\section*{Capture at terrace edges of finite reactivity: solution key}

\textbf{Problem.} A precursor physisorbs on an inert terrace of width $L$ between two straight, parallel edges. Its surface diffusivity is $D$ and its residence time against desorption is $\tau$. For perfectly reactive edges, the fraction of adsorbed molecules captured before desorbing is
\begin{equation}
f_0=\frac{2l}{L}\tanh\frac{L}{2l},\qquad l=\sqrt{D\tau}.
\label{eq:ideal}
\end{equation}
(a) Show where perfect reactivity enters. (b) Drop this assumption and find the first correction. (c) Relate the correction to a barrier at the edge. (d) Evaluate it for a model of trimethylaluminium on graphite at 400 K.

\subsection*{(a) Where the assumption enters}

Take a steady state with a uniform adsorption flux $F$, uniform $D$ and $\tau$, and dilute, non-interacting molecules. The two edges are identical, bind irreversibly and do not saturate. With $x$ measured from the centre of the terrace, the areal density $n$ obeys
\begin{equation}
Dn''-\frac{n}{\tau}+F=0,\qquad |x|<\frac{L}{2}.
\label{eq:balance}
\end{equation}
The solution even in $x$ is $n=F\tau[1-A\cosh(x/l)]$. With $u=L/(2l)$, the current per unit length into one edge and the captured fraction are
\begin{equation}
J=-Dn'(L/2)=FlA\sinh u,\qquad f=\frac{2J}{FL}=A\,\frac{\sinh u}{u}.
\label{eq:current}
\end{equation}
The reactivity enters through the boundary condition that fixes $A$. A perfectly reactive edge imposes $n(L/2)=0$, so $A=1/\cosh u$, and Eq.~\eqref{eq:current} gives Eq.~\eqref{eq:ideal}.

\subsection*{(b) The first correction}

Let capture be first order in the density at the edge, $J=v\,n(L/2)$, with a capture velocity $v$. Equating this to the diffusive current gives
\begin{equation}
n(L/2)+b\,n'(L/2)=0,\qquad b=\frac{D}{v}.
\label{eq:robin}
\end{equation}
The length $b$ is the ratio of the density to its inward gradient at the edge; perfect reactivity is the limit $b\to0$. Inserting the profile gives $A=1/[\cosh u+(b/l)\sinh u]$, and hence
\begin{equation}
f=\frac{f_0}{1+\varepsilon},\qquad \varepsilon=\frac{b}{l}\tanh u .
\label{eq:full}
\end{equation}
The density at the edge is now $F\tau\varepsilon/(1+\varepsilon)$. A molecule that reaches an edge can leave it again and desorb, so $f_0$ remains the fraction that arrives, while $f$ is the fraction that reacts.

Separating the term linear in $\varepsilon$,
\begin{equation}
f=f_0(1-\varepsilon)+f_0\,\frac{\varepsilon^2}{1+\varepsilon},
\label{eq:split}
\end{equation}
identifies the first correction as
\begin{equation}
\boxed{\;\delta f=-\varepsilon f_0=-\frac{2b}{L}\tanh^2\frac{L}{2l}\;}
\label{eq:first}
\end{equation}
The remainder in Eq.~\eqref{eq:split} is positive, so the first-order result underestimates $f$. The power series in $\varepsilon$ converges for $\varepsilon<1$. On a wide terrace, $L\gg l$, the parameter $\varepsilon$ tends to $b/l$; on a narrow one, $L\ll l$, it approaches $bL/(2l^2)=L/(2v\tau)$.

\subsection*{(c) The length $b$ from an edge barrier}

Assume that the molecule hops between nearest neighbours of a triangular lattice of spacing $a$, at a total rate $\Gamma$. Let the edges run parallel to close-packed rows, which are $h=\sqrt3\,a/2$ apart. Two of the six neighbours lie in each adjacent row, so the rate of hopping to a given adjacent row is $w=\Gamma/3$. The density $n_j$ in an interior row obeys
\begin{equation}
w(n_{j+1}-2n_j+n_{j-1})-\frac{n_j}{\tau}+F=0 .
\label{eq:rows}
\end{equation}
For $h\ll l$ and $h\ll L$ this becomes Eq.~\eqref{eq:balance} with $D=wh^2=\Gamma a^2/4$.

Row 1 lies $h/2$ from the edge. Let its molecules be captured at the rate $pw$, where $p=\exp(-\Delta E/k_{\mathrm B}T)$ and $\Delta E$ is the barrier in excess of that for hopping. Then
\begin{equation}
w(n_2-n_1)-pw\,n_1-\frac{n_1}{\tau}+F=0 .
\end{equation}
This has the form of Eq.~\eqref{eq:rows} if a fictitious row 0 carries the density $n_0=(1-p)n_1$. At the edge, midway between rows 0 and 1, the density is $(1-p/2)n_1$ and the inward gradient is $pn_1/h$. Their ratio is
\begin{equation}
b=h\left(e^{\Delta E/k_{\mathrm B}T}-\frac12\right).
\label{eq:b}
\end{equation}

\subsection*{(d) Trimethylaluminium on graphite}

Treat the molecule as a single particle with one site per surface cell of graphite. Take $a=2.461$~\AA\ (compiled value at 300 K, listed by Wikipedia) as independent of temperature, and a terrace of width $L=100$~nm. Write
\begin{equation}
\Gamma=\nu e^{-E_{\mathrm h}/k_{\mathrm B}T},\qquad \tau=\nu^{-1}e^{E_{\mathrm d}/k_{\mathrm B}T},
\end{equation}
with the assumed parameters $\nu=10$~ps$^{-1}$, $E_{\mathrm h}=0.1$~eV and $E_{\mathrm d}=0.5$~eV, and an assumed excess barrier $\Delta E=0.1$~eV. The results below belong to this model.

At 400 K, $D=8.32$~nm$^2$/ns and $\tau=199$~ns, so $l=40.7$~nm. The row spacing, $h=0.213$~nm, is less than a hundredth of both $l$ and $L$, as part (c) requires. Then $u=1.23$ and $f_0=0.686$.

Equation~\eqref{eq:b} gives $b=3.77$~nm, so that $\varepsilon=0.0779$ and
\begin{equation}
\delta f=-0.0535,\qquad f_0+\delta f=0.632.
\end{equation}
The first correction lowers the captured fraction by 7.8\,\% of $f_0$. Equation~\eqref{eq:full} gives $f=0.636$; the remainder, 0.0039, is less than a tenth of $|\delta f|$.

Solving Eqs.~\eqref{eq:full} and \eqref{eq:b} for the barrier at a given $\varepsilon$ yields
\begin{equation}
\Delta E=k_{\mathrm B}T\,\ln\left(\frac{\varepsilon\,l}{h\tanh u}+\frac12\right).
\end{equation}
On this terrace $f$ stays within a tenth of $f_0$, meaning $\varepsilon<1/9$, for barriers below 0.112 eV. The series ceases to converge at $\varepsilon=1$, reached at 0.187 eV, where half of the arriving molecules react. For a larger assumed barrier of 0.2 eV, $\varepsilon=1.46$: the first-order expression is then negative, and Eq.~\eqref{eq:full} gives $f=0.279$.

The first-order curve $f_0+\delta f$ follows the full result $f$ closely up to about $\Delta E=0.112$ eV, where $\varepsilon=1/9$, and then falls away below it. The figure shows both against the excess barrier at $T=400$ K and $L=100$~nm, with $l=40.7$~nm and hence $f_0=0.686$ held fixed. At $\varepsilon=1$ the first-order curve passes through zero, while $f$ is still $f_0/2$.

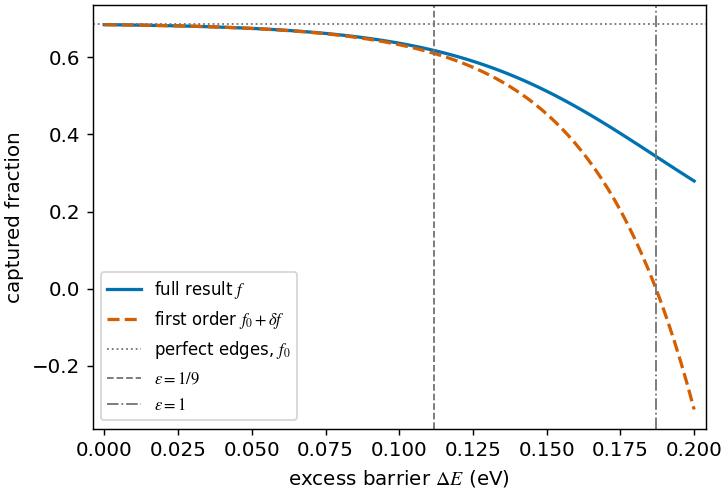

